1. On “separable”: the premises.

One atom sits at the origin, and its non-local potential does not act on spin. The spherical harmonics Y_lm are orthonormal on the unit sphere, so channels of different angular momentum l can be treated one at a time. A channel with N radial projectors is the operator

V = Σ_m Σ_ij |p_i Y_lm⟩ h_ij ⟨p_j Y_lm|,   (1)

where m runs from −l to l, i and j run from 1 to N, and h is a real symmetric matrix of energies. The projectors have the Gaussian form of Hartwigsen, Goedecker and Hutter (HGH),

p_i(r) = C_i r^(l+2n) exp(−r²/2a²),   n = i − 1,   (2)

with C_i > 0 and one radius a > 0 for the whole channel. Here r²/2a² means r²/(2a²), and likewise in other exponents. The scalar product of real radial functions is ⟨f|g⟩ = ∫ r² f g dr, and integrals without limits run from 0 to ∞ or over all space. We abbreviate ν = l + 3/2 and write ι for the imaginary unit.

2. On “normalised”: where the gamma functions come from.

For b > 0 and μ > 0 the substitution u = br² gives

∫ r^(2μ−1) exp(−br²) dr = (1/2) b^(−μ) ∫ u^(μ−1) exp(−u) du = Γ(μ)/(2b^μ).   (3)

Put n′ = j − 1. The product r² p_i p_j contains r to the power 2(ν + n + n′) − 1, and its two Gaussians combine to b = 1/a². Hence

⟨p_i|p_j⟩ = (1/2) C_i C_j a^(2ν+2n+2n′) Γ(ν + n + n′).

Requiring ⟨p_i|p_i⟩ = 1 fixes

C_i = √[2/Γ(ν + 2n)] a^(−ν−2n).   (4)

3. On “overlap”: normalised does not mean orthogonal.

Insert (4) into the scalar product. The factors 2 and all powers of a cancel. Since ν + n + n′ = l + i + j − 1/2, the overlap matrix S_ij = ⟨p_i|p_j⟩ is

S_ij = Γ(l + i + j − 1/2)/√[Γ(l + 2i − 1/2) Γ(l + 2j − 1/2)].   (5)

Every entry is positive, so no two projectors of a channel are orthogonal, whatever the radius.

For a real column c, the number cᵀSc is the squared norm of Σ_i c_i p_i. This function is r^l exp(−r²/2a²) times a polynomial in r² with coefficients c_i C_i, and for c ≠ 0 that polynomial does not vanish identically. The projectors are therefore linearly independent, and S is positive definite.

4. On “Fourier-Bessel”: why one radial integral suffices.

Define the Fourier transform of φ(𝐫) as (2π)^(−3/2) ∫ exp(−ι𝐪·𝐫) φ(𝐫) d³r. The plane-wave expansion in spherical Bessel functions j_l reads

exp(−ι𝐪·𝐫) = 4π Σ_lm (−ι)^l j_l(qr) Y_lm(q̂) Y_lm*(r̂),

where q̂ and r̂ are the directions of the two vectors. For φ = p_i Y_lm the angular integral selects one term. Because 4π/(2π)^(3/2) = √(2/π), the transform is (−ι)^l Y_lm(q̂) F_i(q), with

F_i(q) = √(2/π) ∫ r² j_l(qr) p_i(r) dr = √(2/π) C_i I_n(q),   (6)

I_n(q) = ∫ r^(l+2n+2) j_l(qr) exp(−r²/2a²) dr.

Now take the matrix element of (1) between plane waves exp(ι𝐪·𝐫)/√Ω, where Ω is a normalisation volume and the projector integrals cover all space. Each of the two projections supplies a factor (2π)^(3/2)/√Ω, and the phases (−ι)^l and ι^l cancel. By the addition theorem the sum over m gives (2l + 1) P_l(cos θ)/(4π), with P_l the Legendre polynomial and θ the angle between 𝐪 and 𝐪′. Thus

⟨𝐪|V|𝐪′⟩ = [2π²(2l + 1)/Ω] P_l(cos θ) Σ_ij F_i(q) h_ij F_j(q′).   (7)

All plane-wave matrix elements follow once I_n is known.

5. On the first integral: the gamma functions cancel.

Keep the exponent b > 0 free and define G(b) = ∫ r^(l+2) j_l(qr) exp(−br²) dr. The power series of the Bessel function, with k = 0, 1, 2, …, is

j_l(z) = (√π/2) Σ_k (−1)^k (z/2)^(l+2k)/[k! Γ(ν + k)].

Term k of the integrand contains r to the power 2(ν + k) − 1. By (3) it integrates to Γ(ν + k)/(2b^(ν+k)), which removes the gamma function from the denominator. What remains is an exponential series:

G(b) = (√π/4) (q/2)^l b^(−ν) Σ_k (−q²/4b)^k/k!
     = (√π/4) (q/2)^l b^(−ν) exp(−q²/4b).   (8)

The same sum taken over absolute values has exp(+q²/4b) in place of the last factor. It is finite, so Fubini's theorem justifies the integration term by term.

6. On the higher powers: why a Laguerre polynomial appears.

Choose b = (1 − t)/(2a²) with |t| < 1. Then

exp(−br²) = exp(−r²/2a²) Σ_n tⁿ r^(2n)/[(2a²)ⁿ n!],

and integration against r^(l+2) j_l(qr) gives

G = Σ_n tⁿ I_n(q)/[(2a²)ⁿ n!].   (9)

Here dominated convergence applies: |j_l| ≤ 1, so the partial sums of the integrand are bounded by the integrable function r^(l+2) exp[−(1 − |t|) r²/2a²].

Evaluate the same G from (8), writing x = q²a²/2. The constant in front is (√π/4) 2^(−l) (2a²)^ν = √(π/2) a^(2l+3). The exponent is −x/(1 − t), which splits into −x − xt/(1 − t). Therefore

G = √(π/2) a^(2l+3) q^l exp(−x) × (1 − t)^(−ν) exp[−xt/(1 − t)].

The part after the multiplication sign is the generating function of the generalised Laguerre polynomials,

(1 − t)^(−ν) exp[−xt/(1 − t)] = Σ_n L_n^(ν−1)(x) tⁿ,

which also fixes their normalisation: L_0^(ν−1) = 1 and L_1^(ν−1) = ν − x. Two power series that agree for |t| < 1 have equal coefficients. Comparison with (9), using ν − 1 = l + 1/2, yields

∫ r^(l+2n+2) j_l(qr) exp(−r²/2a²) dr
= √(π/2) a^(2l+2n+3) q^l 2ⁿ n! L_n^(l+1/2)(q²a²/2) exp(−q²a²/2).   (10)

This holds for a > 0, q ≥ 0 and all non-negative integers l and n.

7. On the normalised transform: the overlap survives.

Insert (4) and (10) into (6). The factors √(2/π) and √(π/2) cancel, and the powers of a combine to a^(l+3/2):

F_i(q) = √[2/Γ(ν + 2n)] a^(3/2) (qa)^l 2ⁿ n! L_n^(l+1/2)(q²a²/2) exp(−q²a²/2).   (11)

The Fourier transform is unitary, so Parseval's theorem requires ∫ q² F_i F_j dq = S_ij. For the first two projectors this can be verified directly. With y = q²a² and Γ(ν + 2) = ν(ν + 1)Γ(ν), equation (11) gives

F_2 = F_1 (2ν − y)/√[ν(ν + 1)],   q² F_1² dq = y^(ν−1) exp(−y) dy/Γ(ν).   (12)

The weight on the right has integral 1, and under it y has mean ν and y² has mean ν(ν + 1). The squared norm of F_2 is thus [4ν² − 4ν² + ν(ν + 1)]/[ν(ν + 1)] = 1. Its overlap with F_1 is

s = (2ν − ν)/√[ν(ν + 1)] = √[ν/(ν + 1)],   (13)

which equals S_12 = Γ(ν + 1)/√[Γ(ν) Γ(ν + 2)] from (5).

8. On “strength”: why the matrix is hS.

Fix m and split a radial function into a part in the span of the projectors and a part orthogonal to it. The operator (1) annihilates the second part. For the first, χ = Σ_k c_k p_k, the projections are ⟨p_j|χ⟩ = (Sc)_j, so

V χ Y_lm = Σ_i (hSc)_i p_i Y_lm.

By the linear independence shown in comment 3, χY_lm is an eigenfunction with eigenvalue λ precisely when

hS c = λc,   c ≠ 0.   (14)

The product hS need not be symmetric, but its eigenvalues are real. Being positive definite, S has a symmetric positive definite square root, and

hS = S^(−1/2) M S^(1/2),   M = S^(1/2) h S^(1/2).

So hS is similar to the real symmetric matrix M, which has real eigenvalues λ_α and orthonormal eigenvectors v_α, α = 1, …, N. The columns c_α = S^(−1/2) v_α solve (14) and obey c_αᵀ S c_β = δ_αβ. The radial functions χ_α built from them are therefore orthonormal. Moreover Σ_α λ_α c_α c_αᵀ = S^(−1/2) M S^(−1/2) = h, which turns (1) into

V = Σ_m Σ_α λ_α |χ_α Y_lm⟩⟨χ_α Y_lm|.   (15)

This is the spectral decomposition of V. The projector strengths, defined as the coefficients in this orthonormal form, are the eigenvalues of hS, and each occurs for all 2l + 1 values of m.

In a normalised state the expectation value of (15) is a sum of the λ_α with non-negative weights. By Bessel's inequality the weights add up to at most 1. The expectation value thus lies between min(0, λ_min) and max(0, λ_max).

9. On the eigenvalues of h: what they do and do not fix.

Describe the same operator with new functions p′_j = Σ_i p_i A_ij, where A is real and invertible. Keeping (1) unchanged requires h′ = A⁻¹h(A⁻¹)ᵀ, while S′ = AᵀSA. Hence

h′S′ = A⁻¹(hS)A.

The eigenvalues of hS are independent of the description. Those of h are not: doubling every projector divides them by 4 and leaves V as it was. Their signs do carry meaning. Since M is congruent to h, Sylvester's law of inertia gives hS as many positive, negative and zero eigenvalues as h has.

10. On two projectors: the closed form.

For N = 2 the matrix S has ones on the diagonal and s off it, so det S = 1 − s² = 1/(ν + 1). The trace T and determinant D of hS are

T = h_11 + h_22 + 2s h_12,   D = (h_11 h_22 − h_12²)/(ν + 1),

and the characteristic equation λ² − Tλ + D = 0 has the roots

λ± = [T ± √(T² − 4D)]/2.   (16)

The first row of (14) reads (h_11 + s h_12 − λ)c_1 + (s h_11 + h_12)c_2 = 0. If s h_11 + h_12 ≠ 0, this row and the condition cᵀSc = 1 give, with c_1 chosen positive,

ρ = c_2/c_1 = (λ − h_11 − s h_12)/(s h_11 + h_12),   c_1 = 1/√(1 + 2sρ + ρ²).   (17)

11. On a plane-wave cutoff: S changes and h does not.

Treat 𝐪 as continuous and restrict V to waves with kinetic energy ħ²q²/(2mₑ) ≤ E_c, where mₑ is the electron mass. By (7) the restricted operator has the form (1) again, with each F_i set to zero beyond the cutoff. The truncated functions remain linearly independent, because their polynomials have different degrees. Comment 8 then applies with S replaced by their overlap matrix S^c.

For two projectors, integrate (12) up to y_c = 2mₑE_c a²/ħ². Put w_k = γ(ν + k, y_c)/Γ(ν), where γ(μ, y_c) is the integral of y^(μ−1) exp(−y) from 0 to y_c. Then

S^c_11 = w_0,
S^c_12 = (2νw_0 − w_1)/√[ν(ν + 1)],
S^c_22 = (4ν²w_0 − 4νw_1 + w_2)/[ν(ν + 1)].   (18)

The restricted strengths follow from (16) with T = h_11 S^c_11 + 2h_12 S^c_12 + h_22 S^c_22 and D = det h det S^c.

12. In numbers: a p channel with two projectors.

Take a model p channel for a group-14 atom, such as Pb or the Ge of a semiconductor layer. Its assumed parameters are a = 0.45 Å, h_11 = 25 eV, h_12 = 3 eV and h_22 = −15 eV. The results below belong to this model and are not data for either element.

With l = 1 we have ν = 5/2, and (11) becomes

F_1 = √[8/(3√π)] a^(3/2) qa exp(−q²a²/2),
F_2 = (2/√35)(5 − q²a²) F_1.

The second transform changes sign at q = √5/a = 4.97 Å⁻¹, a kinetic energy of 94.1 eV. The overlap (13) is s = √(5/7) = 0.845, and det S = 2/7. This gives T = 15.07 eV and D = −109.7 eV². Equations (16) and (17) then yield

λ₊ = 20.44 eV, with c_1 = 1.303 and c_2 = -0.383,
λ₋ = -5.37 eV, with c_1 = 1.343 and c_2 = -1.831.

With a cutoff, (18) gives the following strengths:

E_c = 100 eV: λ₊ = 17.43 eV, λ₋ = -3.25 eV,
E_c = 300 eV: λ₊ = 20.44 eV, λ₋ = -5.37 eV.

Both cutoffs reduce the magnitude of each strength, and the higher cutoff reduces it less.

The eigenvalues of h itself are 25.22 eV and -15.22 eV. Their signs match those of λ₊ and λ₋, as comment 9 requires, but the negative one is 2.84 times as large in magnitude as λ₋. The state p_2 Y_1m has the expectation value (ShS)_22 = s²h_11 + 2s h_12 + h_22 = 7.93 eV, which is positive although h_22 is negative. Both eigenvalues of h lie outside the interval from -5.37 eV to 20.44 eV, which by (15) contains the expectation value of this channel in every normalised state.

The projector strengths λ₊ and λ₋ from (16) and (18) are plotted against the cutoff E_c, with a = 0.45 Å and the matrix h held fixed. Both grow in magnitude from zero and level off at their values without cutoff, 20.44 eV and -5.37 eV. At every cutoff λ₋ stays far above the negative eigenvalue of h, -15.22 eV.

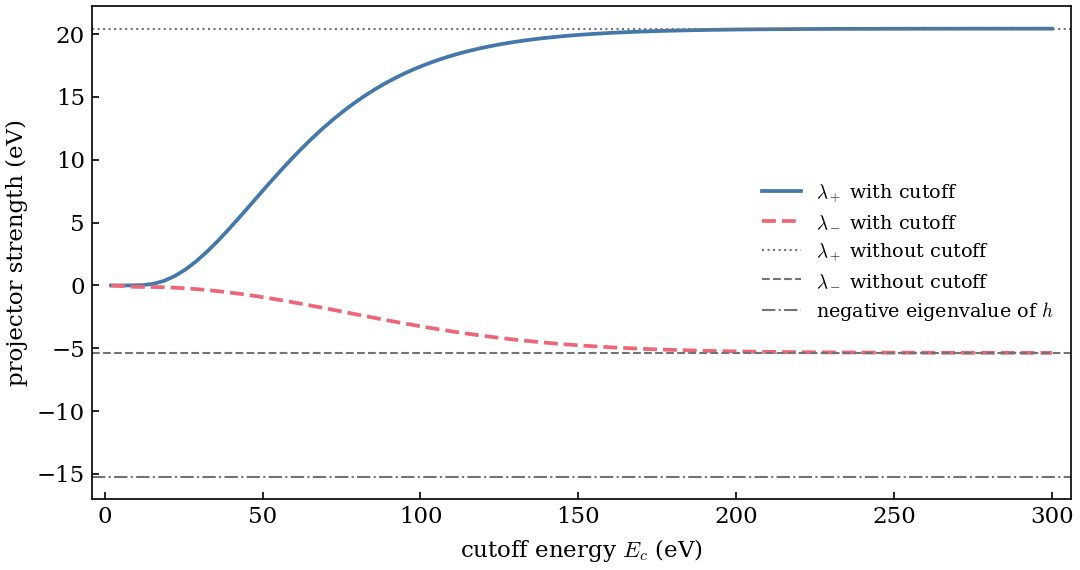

